# Slowest transfer mode under a gate with a constant fringing field

I want the rate at which the last electrons leave a charge-coupled-device gate when a constant fringing field pushes them toward the next gate. My model is one-dimensional: the gate occupies $0<x<L$, and the electron density per unit length is $n(x,t)$.

My premises are a constant mobility $\mu$, a constant diffusion coefficient $D$, no trapping or recombination, and no field from the packet itself. I let $E>0$ stand for the magnitude of the field. Its vector points toward $-x$, so electrons drift toward $+x$ at speed $v=\mu E$. The next gate is a perfect sink at $x=L$, and no electrons cross $x=0$.

## Problem 1. Remove the drift term

**Write the transport equation and its boundary conditions. Then find a substitution that turns it into diffusion with a uniform loss rate.**

**Solution.** The particle flux toward $+x$ is

$$J=vn-D\frac{\partial n}{\partial x}.$$

Conservation, $\partial n/\partial t=-\partial J/\partial x$, gives

$$\frac{\partial n}{\partial t}=D\frac{\partial^2 n}{\partial x^2}-v\frac{\partial n}{\partial x},\qquad J(0,t)=0,\qquad n(L,t)=0.$$

I set $n=e^{vx/2D}u(x,t)$. With primes for derivatives in $x$,

$$n'=e^{vx/2D}\left(u'+\frac{v}{2D}u\right),\qquad
n''=e^{vx/2D}\left(u''+\frac vD u'+\frac{v^2}{4D^2}u\right).$$

In $Dn''-vn'$ the two terms in $u'$ cancel. The terms in $u$ combine to $v^2/4D-v^2/2D=-v^2/4D$. Hence

$$\frac{\partial u}{\partial t}=Du''-\frac{v^2}{4D}u.$$

The drift now appears as a uniform loss rate $v^2/4D$ in this equation, and also in the boundary condition at $x=0$:

$$J(0,t)=vu-D\left(u'+\frac{v}{2D}u\right)=\frac v2u(0,t)-Du'(0,t)=0.$$

So I have $u'(0,t)=\dfrac{v}{2D}u(0,t)$ and $u(L,t)=0$.

## Problem 2. Find the decaying modes

**Look for solutions $u(x,t)=u(x)e^{-t/\tau}$ and derive the condition on their wave number.**

**Solution.** The equation for $u$ becomes

$$-Du''=\left(\frac1\tau-\frac{v^2}{4D}\right)u.$$

First I need the sign of the bracket, which I call $\Lambda$. The boundary conditions are real, separated and homogeneous, so the operator $-D\,d^2/dx^2$ is self-adjoint. Its eigenvalues $\Lambda$ are real, and its eigenfunctions can be taken real. Multiplying by $u$ and integrating by parts gives

$$\Lambda\int_0^Lu^2dx=D\int_0^Lu'^2dx+Du(0)u'(0)
=D\int_0^Lu'^2dx+\frac v2u(0)^2.$$

The right side is positive for every nonzero $u$ that vanishes at $L$. I may therefore write $\Lambda=Dk^2$ with $k>0$, and no mode with zero or imaginary $k$ is missing. This gives

$$\frac1\tau=\frac{v^2}{4D}+Dk^2.$$

The sink condition selects $u=\sin[k(L-x)]$. At the other end $u(0)=\sin kL$ and $u'(0)=-k\cos kL$, so zero flux requires

$$\frac v2\sin kL+Dk\cos kL=0.$$

At a zero of $\cos kL$ the sine is nonzero and the condition fails. I can thus divide by the cosine:

$$\tan kL=-\frac{2Dk}{v}.$$

## Problem 3. Identify the slowest mode

**Show that the smallest positive root lies between $\pi/2$ and $\pi$, and that it governs the late decay of any nonzero initial packet.**

**Solution.** I use the dimensionless quantities

$$\theta=kL,\qquad a=\frac{vL}{2D}>0.$$

The root condition then reads

$$a=-\theta\cot\theta.$$

For $0<\theta<\pi/2$ the right side is negative, so there is no root. At $\theta=\pi/2$ it is zero, which again differs from $a$. Between $\pi/2$ and $\pi$ it rises from zero without bound, because

$$\frac{d}{d\theta}(-\theta\cot\theta)=\frac{\theta-\sin\theta\cos\theta}{\sin^2\theta}>0.$$

There is therefore one root $\theta_1$ in this interval, and it is the smallest positive root. Since $1/\tau$ increases with $k$, this root belongs to the slowest mode.

It remains to show that the packet contains this mode. The modes form a complete orthogonal set by the expansion theorem for regular Sturm–Liouville problems. For a square-integrable initial density $n_0(x)\ge0$, the coefficient of $u_1=\sin[k_1(L-x)]$ is

$$c_1=\frac{\int_0^L e^{-vx/2D}n_0(x)u_1(x)\,dx}{\int_0^Lu_1(x)^2dx}.$$

Because $k_1L<\pi$, the function $u_1$ is positive throughout $0<x<L$. Hence $c_1>0$ for every packet that contains charge. Each higher mode decays faster, so the late decay rate is

$$\boxed{\frac1{\tau_1}=\frac{v^2}{4D}+Dk_1^2,\qquad \tan k_1L=-\frac{2Dk_1}{v},\qquad \frac\pi2<k_1L<\pi.}$$

## Problem 4. Check weak and strong drift

**Find the leading effect of a weak field on the rate, and the limiting wave number for a strong one.**

**Solution.** The scaled rate is

$$\lambda_1=\frac{L^2}{D\tau_1}=a^2+\theta_1^2.$$

For small $a$ I put $\theta_1=\pi/2+\delta$. Then $-\theta_1\cot\theta_1=\theta_1\tan\delta$, which gives $\delta=2a/\pi+O(a^2)$. Therefore

$$\lambda_1=\frac{\pi^2}{4}+2a+O(a^2),\qquad
\frac1{\tau_1}=\frac{\pi^2D}{4L^2}+\frac vL+O(v^2).$$

To first order, a weak field adds the inverse drift time $v/L$ to the diffusion rate.

For large $a$ I put $\theta_1=\pi-\varepsilon$. The condition becomes $a=\theta_1\cot\varepsilon$, so $\varepsilon$ tends to zero as $\pi/a$. At fixed $D$ and $L$, the part $Dk_1^2$ then tends to $\pi^2D/L^2$, while $v^2/4D$ grows without bound.

## Problem 5. Weigh the slowest mode

**The packet starts with uniform density. What fraction $A_1$ of the initial charge multiplies $e^{-t/\tau_1}$?**

**Solution.** I measure position by $s=x/L$ and normalize the initial charge to one, so the initial density in $s$ is one. Projecting onto the mode and then integrating the mode's density over the gate gives

$$A_1=\frac{\displaystyle\int_0^1e^{-as}\sin[\theta_1(1-s)]ds\int_0^1e^{as}\sin[\theta_1(1-s)]ds}
{\displaystyle\int_0^1\sin^2[\theta_1(1-s)]ds}.$$

The root condition is $a\sin\theta_1+\theta_1\cos\theta_1=0$. On the interval found above, it gives $\sin\theta_1=\theta_1/\sqrt{\lambda_1}$ and $\cos\theta_1=-a/\sqrt{\lambda_1}$. With these, the first and second integrals in the numerator are

$$\frac{\theta_1}{\lambda_1}\left(e^{-a}+\frac{2a}{\sqrt{\lambda_1}}\right)
\quad\text{and}\quad
\frac{\theta_1e^a}{\lambda_1}.$$

The denominator is

$$\frac12-\frac{\sin\theta_1\cos\theta_1}{2\theta_1}
=\frac{\lambda_1+a}{2\lambda_1}.$$

Combining the three results,

$$A_1=\frac{2\theta_1^2}{\lambda_1(\lambda_1+a)}
\left(1+\frac{2ae^a}{\sqrt{\lambda_1}}\right).$$

For the second mode, $\theta_2$ lies between $3\pi/2$ and $2\pi$, where the sine is negative. The same integration therefore gives

$$A_2=\frac{2\theta_2^2}{\lambda_2(\lambda_2+a)}
\left(1-\frac{2ae^a}{\sqrt{\lambda_2}}\right),\qquad \lambda_2=a^2+\theta_2^2.$$

## Problem 6. Apply the result to a silicon pixel model

**A gate is 5 µm long, the fringing field is 100 V/cm and the temperature is 300 K. Find the late decay time, and the time at which the slowest mode holds a fraction 10⁻⁵ of a uniform initial packet.**

**Solution.** I take an assumed electron mobility of 1000 cm²/(V s). The times below are therefore results of this model. For nondegenerate electrons the Einstein relation holds, with $q$ the elementary charge:

$$D=\frac{\mu k_BT}{q},\qquad a=\frac{vL}{2D}=\frac{qEL}{2k_BT}.$$

The mobility cancels from $a$, and hence from $k_1L$. At fixed field, length and temperature, $\tau_1$ is inversely proportional to $\mu$.

| Quantity | Value |
|---|---:|
| Drift speed $v$ | 1.00 × 10⁵ cm/s |
| Diffusion coefficient $D$ | 25.9 cm²/s |
| Drift parameter $a$ | 0.967 |
| Root $k_1L$ | 2.018 |
| Drift part $v^2/4D$ | 9.67 × 10⁷ s⁻¹ |
| Wave-number part $Dk_1^2$ | 4.21 × 10⁸ s⁻¹ |
| Late decay rate $1/\tau_1$ | 5.18 × 10⁸ s⁻¹ |
| Late decay time $\tau_1$ | 1.93 ns |

I compare this decay time with two simpler times. Without a field, the slowest diffusion mode has $\tau_0=4L^2/(\pi^2D)$, which is 3.92 ns. The drift time $L/v$ is 5 ns. The actual $\tau_1$ is shorter than both. The two-term weak-field rate from Problem 4 would give 2.20 ns.

The full decay time $\tau_1$ is compared with the weak-field estimate, the drift time $L/v$ and the field-free diffusion time $\tau_0$ as the fringing field varies, with the gate length fixed at 5 µm, the temperature at 300 K and the mobility at 1000 cm²/(V s). The weak-field estimate merges with $\tau_1$ at low field but is too long at high field. Throughout the plotted range, $\tau_1$ stays below both $\tau_0$ and $L/v$.

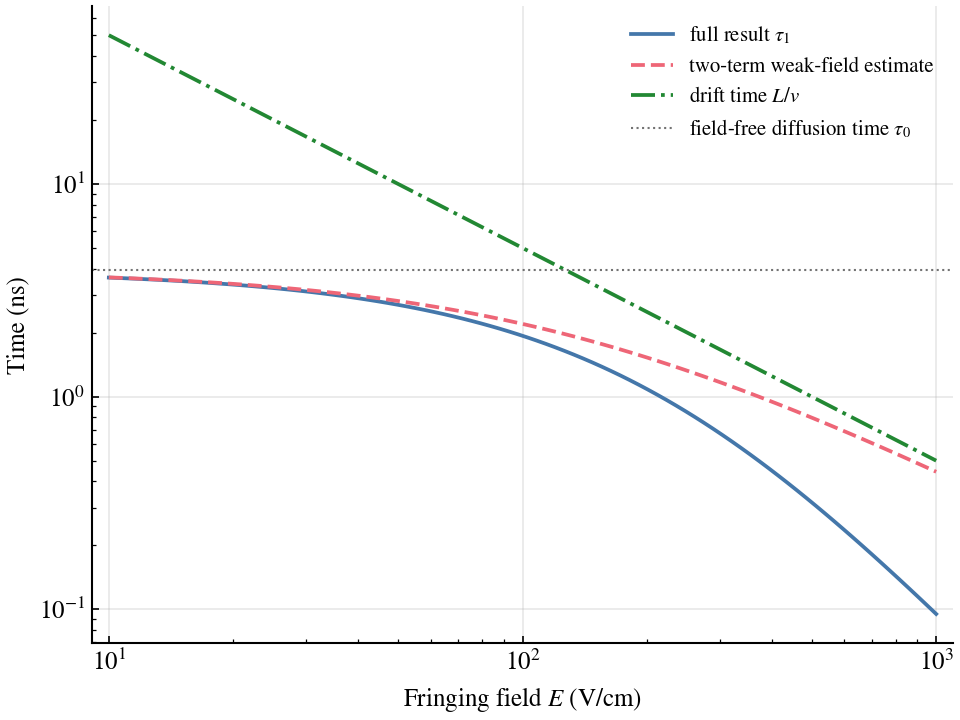

For the uniform packet, the weight of the slowest mode is $A_1=$ 0.891. Its charge reaches the target fraction $f$ when $A_1e^{-t_f/\tau_1}=f$, so

$$t_f=\tau_1\ln\frac{A_1}{f}.$$

This time is 22.0 ns. At that moment the magnitude of the second mode's charge, divided by the charge in the slowest mode, is 2.4 × 10⁻²³.

For this gate, the late decay time is **1.93 ns** at the assumed mobility.